\section*{Etch rate of silicon in the active oxidation regime}

\subsection*{Premises and conventions}

I consider a flat silicon surface at temperature $T_s$ facing O$_2$ gas. In the active regime, as I define it here, no oxide layer grows and the oxidation product leaves as gaseous SiO. I want the speed $v$ at which the surface recedes. The $z$ axis points from the gas into the solid, so recession is motion towards positive $z$ and $v>0$ means loss of silicon.

My premises are these.
\begin{enumerate}
\item The O$_2$ molecules, of mass $m$, arrive from an ideal-gas reservoir in equilibrium at temperature $T_g$ and pressure $p$. Its number density is $n=p/(kT_g)$, where $k$ is the Boltzmann constant. The molecules moving towards the surface have the velocity distribution of that reservoir.
\item An arriving molecule of velocity $\mathbf u$ reacts with probability $s(\mathbf u)$. Otherwise it returns to the gas intact.
\item Both oxygen atoms of a reacted molecule end up in SiO. The SiO leaves the surface and does not come back.
\item No other process adds silicon to the solid or removes it, and no oxygen dissolves in the bulk.
\item The solid has a uniform density $N_{\mathrm{Si}}$ of silicon atoms, taken at $T_s$.
\end{enumerate}

The two temperatures have separate roles: $T_g$ fixes how the molecules arrive, and $T_s$ influences the surface reactions.

\subsection*{Step 1: the arrival flux}

The normalised Maxwell distribution of the reservoir is
\begin{equation}
f(\mathbf u)=\left(\frac{m}{2\pi kT_g}\right)^{3/2}\exp\left(-\frac{m|\mathbf u|^2}{2kT_g}\right).
\label{eq:maxwell}
\end{equation}
I first hold the surface at rest. Molecules with velocity near $\mathbf u$ that strike an area $A$ within a short time $dt$ fill a slanted cylinder with base $A$ and height $u_z\,dt$. Its volume is $A u_z\,dt$, and $u_z$ must be positive. Summing over velocities and dividing by $A\,dt$ gives the number of arrivals per area and time,
\begin{equation}
J=n\int_{u_z>0}u_z f(\mathbf u)\,d^3u .
\label{eq:Jdef}
\end{equation}
The distribution factorises into three Gaussians. The integrals over $u_x$ and $u_y$ each give one, which leaves
\begin{equation}
J=n\left(\frac{m}{2\pi kT_g}\right)^{1/2}\int_0^\infty u\,e^{-mu^2/(2kT_g)}\,du .
\end{equation}
With $q=mu^2/(2kT_g)$ I have $u\,du=(kT_g/m)\,dq$, so the remaining integral equals $kT_g/m$. Hence
\begin{equation}
J=n\left(\frac{kT_g}{2\pi m}\right)^{1/2}
=\frac{p}{(2\pi m kT_g)^{1/2}},
\label{eq:J}
\end{equation}
where the second form uses $n=p/(kT_g)$.

\subsection*{Step 2: the reaction probability that belongs in the rate}

The number of molecules that react per area and time is
\begin{equation}
R=n\int_{u_z>0}s(\mathbf u)\,u_z f(\mathbf u)\,d^3u .
\end{equation}
I define the reaction probability $S$ as the ratio of reacted to arriving molecules:
\begin{equation}
S=\frac{R}{J}
=\frac{\int_{u_z>0}s\,u_z f\,d^3u}{\int_{u_z>0}u_z f\,d^3u},
\qquad R=SJ .
\label{eq:S}
\end{equation}
The weight $u_z$ makes $S$ an average over impacts, not over the molecules present in a volume of gas. Since $0\le s\le1$, also $0\le S\le1$.

If $s$ depends on the kinetic energy $E$ and on the angle $\vartheta$ from the surface normal, I can write the average explicitly. In spherical coordinates $u_z\,d^3u=u^3\cos\vartheta\sin\vartheta\,du\,d\vartheta\,d\varphi$, and $u^3du=2E\,dE/m^2$. Normalisation then gives
\begin{equation}
S=\int_0^\infty dE\,\frac{E}{(kT_g)^2}e^{-E/(kT_g)}
\int_0^{\pi/2}d\vartheta\,2\sin\vartheta\cos\vartheta\;s(E,\vartheta).
\label{eq:SE}
\end{equation}
Thus $S$ can depend on $T_g$ as well as on $T_s$.

\subsection*{Step 3: counting the atoms}

Let $M(t)$ be the number of silicon atoms per area still in the solid, including those bonded to adsorbed oxygen. Let $\Theta(t)$ be the number of adsorbed oxygen atoms per area, and $F(t)$ the number of SiO molecules leaving per area and time. Each SiO carries away one atom of each element, while each reacted O$_2$ supplies two oxygen atoms. The two balances are
\begin{equation}
\frac{dM}{dt}=-F,\qquad
\frac{d\Theta}{dt}=2R-F .
\label{eq:balances}
\end{equation}
I express the silicon loss as a depth,
\begin{equation}
d(t)=\frac{M(0)-M(t)}{N_{\mathrm{Si}}}.
\end{equation}
Differentiating and eliminating $F$ with the oxygen balance gives
\begin{equation}
\frac{dd}{dt}=\frac{F}{N_{\mathrm{Si}}}
=\frac{1}{N_{\mathrm{Si}}}\left(2R-\frac{d\Theta}{dt}\right).
\label{eq:depthrate}
\end{equation}
In the steady state $\Theta$ is constant, so $F=2R$. The net reaction is
\begin{equation}
2\,\mathrm{Si(s)}+\mathrm{O_2(g)}\longrightarrow2\,\mathrm{SiO(g)} .
\end{equation}
The factor 2 therefore counts silicon atoms removed per reacted O$_2$ molecule.

\subsection*{Step 4: the etch rate}

I insert $R=SJ$ and the flux \eqref{eq:J} into \eqref{eq:depthrate} with $d\Theta/dt=0$:
\begin{equation}
\boxed{\,v=\frac{2SJ}{N_{\mathrm{Si}}}
=\frac{2Sp}{N_{\mathrm{Si}}(2\pi m kT_g)^{1/2}}\,}.
\label{eq:result}
\end{equation}
The flux has dimension length$^{-2}$ time$^{-1}$ and the density length$^{-3}$, so their quotient is a speed. Because $S\le1$, the rate obeys $v\le2J/N_{\mathrm{Si}}$. Solving for $S$ turns a measured recession speed into a reaction probability:
\begin{equation}
S=\frac{N_{\mathrm{Si}}v\,(2\pi m kT_g)^{1/2}}{2p}.
\end{equation}

For Si(100) I can also count atomic layers. The diamond structure has 8 atoms in a cubic cell of edge $a$, and four equally spaced (100) layers per edge. Hence $N_{\mathrm{Si}}=8/a^3$, the layer spacing is $a/4$, and a layer holds
\begin{equation}
\sigma=N_{\mathrm{Si}}\frac a4=\frac{2}{a^2}=\frac12N_{\mathrm{Si}}^{2/3}
\label{eq:sigma}
\end{equation}
atoms per area. The number of layers removed per time is
\begin{equation}
\nu=\frac{v}{a/4}=\frac{2SJ}{\sigma}.
\label{eq:layers}
\end{equation}
This is an equivalent count of removed atoms; it does not require the layers to disappear one after another.

\subsection*{Check A: how the steady state is reached}

I now test the role of $d\Theta/dt$ with a definite model. I start from a clean surface, take $S$ independent of coverage, and let SiO leave by a first-order process, $F=k_d\Theta$. The oxygen balance becomes
\begin{equation}
\frac{d\Theta}{dt}=2SJ-k_d\Theta,\qquad\Theta(0)=0 .
\end{equation}
Its solution is
\begin{equation}
\Theta(t)=\Theta_\infty\left(1-e^{-k_dt}\right),\qquad
\Theta_\infty=\frac{2SJ}{k_d}.
\label{eq:coverage}
\end{equation}
The recession speed at time $t$ is $k_d\Theta/N_{\mathrm{Si}}=v(1-e^{-k_dt})$, and one more integration gives
\begin{equation}
d(t)=v\left[t-\frac{1-e^{-k_dt}}{k_d}\right].
\label{eq:depth}
\end{equation}
For $k_dt\to\infty$ the speed tends to \eqref{eq:result}. The desorption constant has dropped out of the steady rate: a smaller $k_d$ raises the coverage until the same number of SiO molecules leaves. In this model $k_d$ sets the delay, and the depth stays behind $vt$ by at most $v/k_d=\Theta_\infty/N_{\mathrm{Si}}$.

\subsection*{Check B: the surface moves away from the gas}

In Step 1 the surface was at rest. Let it now recede at speed $w$, and let $s=S$ be independent of velocity. A molecule reaches it if $u_z>w$, and the height of the collision cylinder is $(u_z-w)\,dt$. With $f_1$ the one-dimensional Maxwell distribution,
\begin{equation}
J(w)=n\int_w^\infty(u-w)f_1(u)\,du,\qquad
\frac{dJ}{dw}=-n\int_w^\infty f_1(u)\,du .
\label{eq:moving}
\end{equation}
The boundary term in the derivative vanishes because the integrand is zero at $u=w$. For $w\ge0$ the last integral is at most $1/2$, so
\begin{equation}
0\le J(0)-J(w)\le\frac{nw}{2}.
\end{equation}
The self-consistent speed satisfies $w=2SJ(w)/N_{\mathrm{Si}}$, and therefore $w\le v$, where $v$ is the rate computed from $J(0)$. Dividing by $J(0)=N_{\mathrm{Si}}v/(2S)$ then yields
\begin{equation}
0\le1-\frac wv=1-\frac{J(w)}{J(0)}\le\frac{Sn}{N_{\mathrm{Si}}}.
\label{eq:bound}
\end{equation}
The relative error from holding the surface still is bounded by $S$ times the density ratio of gas and solid.

\subsection*{Check C: dependence on gas temperature}

At fixed $p$, $T_s$ and $N_{\mathrm{Si}}$, the logarithm of \eqref{eq:result} gives
\begin{equation}
\frac{\partial\ln v}{\partial\ln T_g}
=-\frac12+\frac{\partial\ln S}{\partial\ln T_g}.
\label{eq:slope}
\end{equation}
The law $v\propto T_g^{-1/2}$ thus needs an $S$ that does not change with $T_g$. To see what an energy-dependent probability can do, I take a threshold model: $s=s_0$ for $E>E_b$ and $s=0$ below, with constant $s_0$. With $x=E_b/(kT_g)$, equation \eqref{eq:SE} gives
\begin{equation}
S=s_0\int_x^\infty y e^{-y}\,dy=s_0(1+x)e^{-x}.
\end{equation}
Since $\partial x/\partial\ln T_g=-x$,
\begin{equation}
\frac{\partial\ln S}{\partial\ln T_g}=\frac{x^2}{1+x}.
\end{equation}
The slope \eqref{eq:slope} vanishes when $2x^2-x-1=0$, whose positive root is $x=1$. In this threshold model heating the gas slows the etching for $E_b<kT_g$ and speeds it up for $E_b>kT_g$. The arrival flux alone does not decide the sign.

The gas temperature, expressed as $kT_g/E_b$, is varied in the plot at fixed $p$, $T_s$, $N_{\mathrm{Si}}$, $s_0$ and $E_b$; the etch rate is divided by $v_b$, its value for $S=s_0$ at $kT_g=E_b$. With the threshold the rate rises to a maximum at $kT_g=E_b$ and then falls, while for constant $S=s_0$ it falls throughout as $T_g^{-1/2}$. The two curves approach each other in hot gas, where most impacts exceed the threshold.

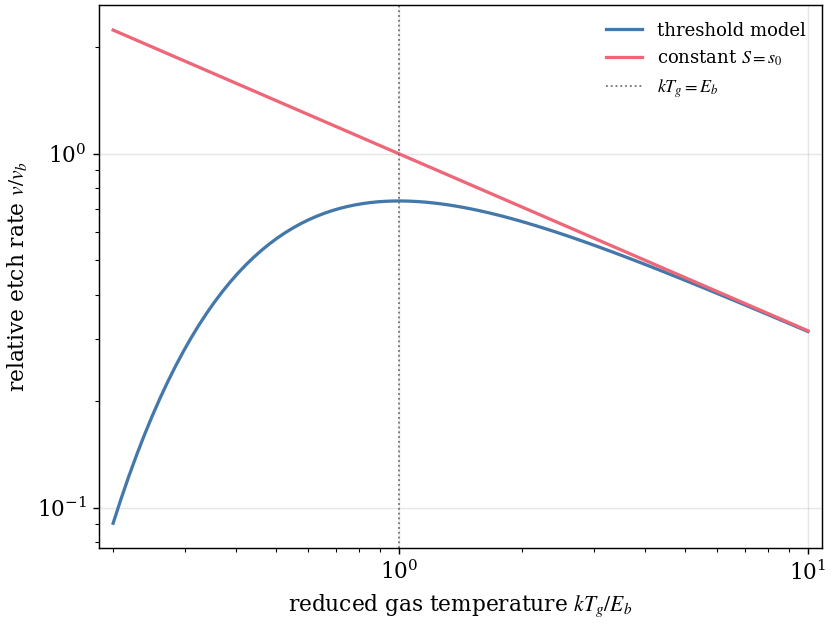

\subsection*{Numerical illustration: Si(100) in low-pressure oxygen}

The surface is at 900 $^\circ$C. With the zero of the Celsius scale at 273.15 K, this is $T_s=$ 1173.2 K, and the O$_2$ pressure is 10⁻⁴ Pa, or 1 × 10⁻⁶ mbar. The molecular mass is 31.998 amu. I assume a gas temperature of 300 K, a reaction probability $S=$ 0.1, an atomic density of 5 × 10²² cm$^{-3}$ and a desorption constant $k_d=$ 10 s$^{-1}$. The last three are model parameters for the surface at its stated temperature, so the rates below are results of this model.

Equation \eqref{eq:J} gives an arrival flux
\[
J=\frac{p}{(2\pi m kT_g)^{1/2}}
\]
of 2.69 × 10¹⁴ cm$^{-2}$ s$^{-1}$. Equation \eqref{eq:result} then gives a recession speed of 0.0108 nm/s, or 0.645 nm per minute. Setting $S=1$ at the same flux gives the upper limit of 6.45 nm per minute.

The assumed density corresponds through \eqref{eq:sigma} to 6.79 × 10¹⁴ silicon atoms per cm$^2$ in a (100) layer. The surface loses 0.0793 layers per second, which means one layer in 12.6 s.

The steady oxygen coverage from \eqref{eq:coverage} is 0.00793 oxygen atoms per silicon atom of a layer. After 600 s, equation \eqref{eq:depth} gives a removed depth of 6.45 nm; the initial delay accounts for a deficit of 0.00108 nm relative to $vt$. The bound \eqref{eq:bound} on the relative effect of surface motion is 4.8 × 10⁻¹⁴.

Finally, I check which temperature enters the flux. Replacing $T_g$ by $T_s$ in the square root while keeping $p$ and $S$ fixed would multiply the rate by $(T_g/T_s)^{1/2}$, here 0.506. For the stated reservoir the flux requires $T_g$, and the etch rate of the model is 0.645 nm per minute.